# Trap-filled-limit voltage of a semi-insulating GaN buffer

## Problem

A GaN:Fe layer of thickness $L$ = 5 µm lies between two planar contacts at 300 K. Its $c$ axis is normal to the contacts. The data of the exercise are:

| Quantity | Symbol | Value |
|---|---|---|
| Fe acceptor density | $N_\mathrm{Fe}$ | 10¹⁷ cm$^{-3}$ |
| Shallow donor density | $N_\mathrm{D}$ | 9.8 × 10¹⁶ cm$^{-3}$ |
| Static dielectric constant along $c$ | $\varepsilon_r$ | 10.4 (compiled value, Ioffe Institute) |

Both densities are uniform. The donor density amounts to 98 % of the Fe density, so the Fe acceptors compensate all donors and keep a small empty remainder.

The model rests on these premises:

- Each Fe centre is neutral when empty and carries the charge $-q$ when it holds one electron, its maximum. Here $q>0$ is the elementary charge.
- All donors stay ionised. Before injection their electrons sit on Fe centres. There are no other traps and no holes.
- The cathode supplies electrons freely, which is expressed by zero field at the cathode plane. Diffusion is left out.
- The contacts are alike and there is no built-in potential difference, so the applied voltage $V$ equals the electrostatic potential difference across the layer.

Find

(a) the voltage $V_\mathrm{TFL}$ at which the injected electrons have filled every trap while the free-electron charge is still left out;

(b) the number of injected electrons per area and the field at the anode at this voltage;

(c) the depth of the filled region at $V$ = 20 V, if the traps fill completely from the cathode up to a sharp front;

(d) the change of $V_\mathrm{TFL}$ if the donor density is 1 % higher at the same Fe density.

## Solution

### Density of empty traps

Let $n_t$ be the density of electrons on Fe centres. Without free electrons the charge density is

$$\rho = q\,(N_\mathrm{D}-n_t).$$

Before injection $n_t=N_\mathrm{D}$ and the layer is neutral. The density of centres that can still take an electron is therefore

$$N_t = N_\mathrm{Fe}-N_\mathrm{D}.$$

With the data,

$N_t$ = (10¹⁷ − 9.8 × 10¹⁶) cm$^{-3}$ = 2.00 × 10¹⁵ cm$^{-3}$ = 2.00 × 10²¹ m$^{-3}$.

When every centre is filled, $n_t=N_\mathrm{Fe}$ and $\rho=-qN_t$. The donor charge cancels the charge of the electrons that were on Fe from the start.

### From trapped charge to voltage

Let $x$ run from the cathode at $x=0$ to the anode at $x=L$, and let $\phi$ be the electrostatic potential. Define $\mathcal{E}=\mathrm{d}\phi/\mathrm{d}x$, which is the negative of the $x$ component of the electric field and is positive under injection. Let $f(x)$, with $0\le f\le 1$, be the fraction of the initially empty traps that has been filled. Then $\rho=-qN_tf$, and Poisson's equation with $\varepsilon=\varepsilon_r\varepsilon_0$ reads

$$\frac{\mathrm{d}\mathcal{E}}{\mathrm{d}x}=\frac{qN_t}{\varepsilon}\,f(x),\qquad \mathcal{E}(0)=0.$$

The voltage is the integral of $\mathcal{E}$. Integration by parts gives

$$V=\int_0^L\mathcal{E}\,\mathrm{d}x=\Big[-(L-x)\,\mathcal{E}\Big]_0^L+\int_0^L(L-x)\frac{\mathrm{d}\mathcal{E}}{\mathrm{d}x}\,\mathrm{d}x.$$

The bracket vanishes at $x=L$ because of the factor $L-x$, and at $x=0$ because of the boundary condition. Hence

$$V=\frac{qN_t}{\varepsilon}\int_0^L(L-x)\,f(x)\,\mathrm{d}x.$$

The weight $L-x$ is positive inside the layer, so $V$ is largest when $f=1$ throughout. This largest value is the trap-filled-limit voltage:

$$V_\mathrm{TFL}=\frac{qN_t}{\varepsilon}\int_0^L(L-x)\,\mathrm{d}x=\frac{q\,(N_\mathrm{Fe}-N_\mathrm{D})\,L^2}{2\varepsilon}.$$

Trapped charge cannot support a higher voltage with zero field at the cathode. Beyond $V_\mathrm{TFL}$ the additional charge has to be free electrons.

### (a) The voltage

The permittivity is

$\varepsilon$ = 10.4 × 8.854 × 10⁻¹² C V$^{-1}$ m$^{-1}$ = 9.208 × 10⁻¹¹ C V$^{-1}$ m$^{-1}$.

Insertion gives

$V_\mathrm{TFL}$ = (1.602 × 10⁻¹⁹ C)(2.00 × 10²¹ m$^{-3}$)(5.00 × 10⁻⁶ m)$^2$ / [2 (9.208 × 10⁻¹¹ C V$^{-1}$ m$^{-1}$)] = **43.5 V**.

The units combine as C m$^{-1}$ / (C V$^{-1}$ m$^{-1}$) = V. Inserting the total Fe density in place of $N_t$ would give 2170 V, too large by the factor $N_\mathrm{Fe}/N_t$ = 50.

### (b) Injected electrons and anode field

The injected electrons per area are

$N_tL$ = (2.00 × 10¹⁵ cm$^{-3}$)(5.00 × 10⁻⁴ cm) = **1.00 × 10¹² cm$^{-2}$**.

With $f=1$ the field magnitude rises linearly, $\mathcal{E}(x)=qN_tx/\varepsilon$. At the anode it is twice the mean field:

$$\mathcal{E}(L)=\frac{qN_tL}{\varepsilon}=\frac{2V_\mathrm{TFL}}{L}.$$

Numerically, $\mathcal{E}(L)$ = 2 (43.5 V)/(5 µm) = **17.4 V/µm**.

### (c) Partly filled layer

For a sharp front at depth $w$, $f=1$ for $x<w$ and $f=0$ for $x>w$. The voltage integral becomes

$$V=\frac{qN_t}{\varepsilon}\left(wL-\frac{w^2}{2}\right)=V_\mathrm{TFL}\left[1-\left(1-\frac{w}{L}\right)^2\right].$$

The root with $0\le w\le L$ is

$$w=L\left(1-\sqrt{1-\frac{V}{V_\mathrm{TFL}}}\right).$$

At the stated voltage,

$w$ = (5 µm)[1 − (1 − 20 V / 43.5 V)$^{1/2}$] = **1.33 µm**.

The region beyond the front is neutral but not field-free. Its uniform field has the magnitude $qN_tw/\varepsilon$ = 4.61 V/µm.

The field magnitude $\mathcal{E}$ is plotted against the distance $x$ from the cathode for $V$ = 20 V and for $V=V_\mathrm{TFL}$, with $L$ = 5 µm and $N_t$ = 2.00 × 10¹⁵ cm$^{-3}$ held fixed. Both curves rise with the same slope where the traps are filled. At the lower voltage the field levels off at the front, whereas at $V_\mathrm{TFL}$ it rises all the way to the anode.

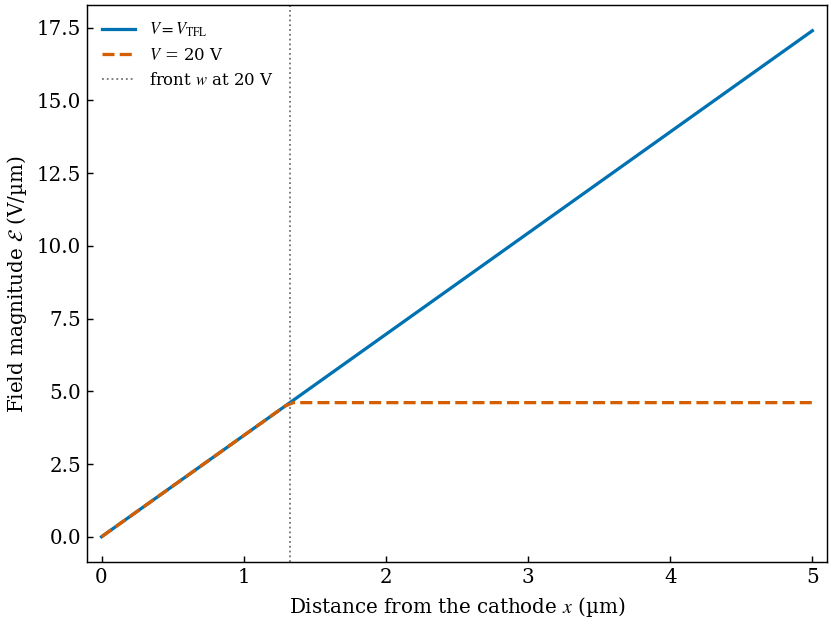

### (d) Effect of the donor density

Let the donor density change from $N_\mathrm{D}$ to $(1+\delta)N_\mathrm{D}$, with the new value still below $N_\mathrm{Fe}$. Since $V_\mathrm{TFL}$ is linear in $N_\mathrm{Fe}-N_\mathrm{D}$,

$$\frac{\Delta V_\mathrm{TFL}}{V_\mathrm{TFL}}=-\delta\,\frac{N_\mathrm{D}}{N_\mathrm{Fe}-N_\mathrm{D}}.$$

The factor that multiplies $\delta$ is 49 in magnitude. For $\delta$ = 1 % the empty-trap density falls to 1.02 × 10¹⁵ cm$^{-3}$, and the trap-filled-limit voltage falls by 49 % to **22.2 V**. Close compensation thus turns a small relative change of the donor density into a large relative change of the voltage.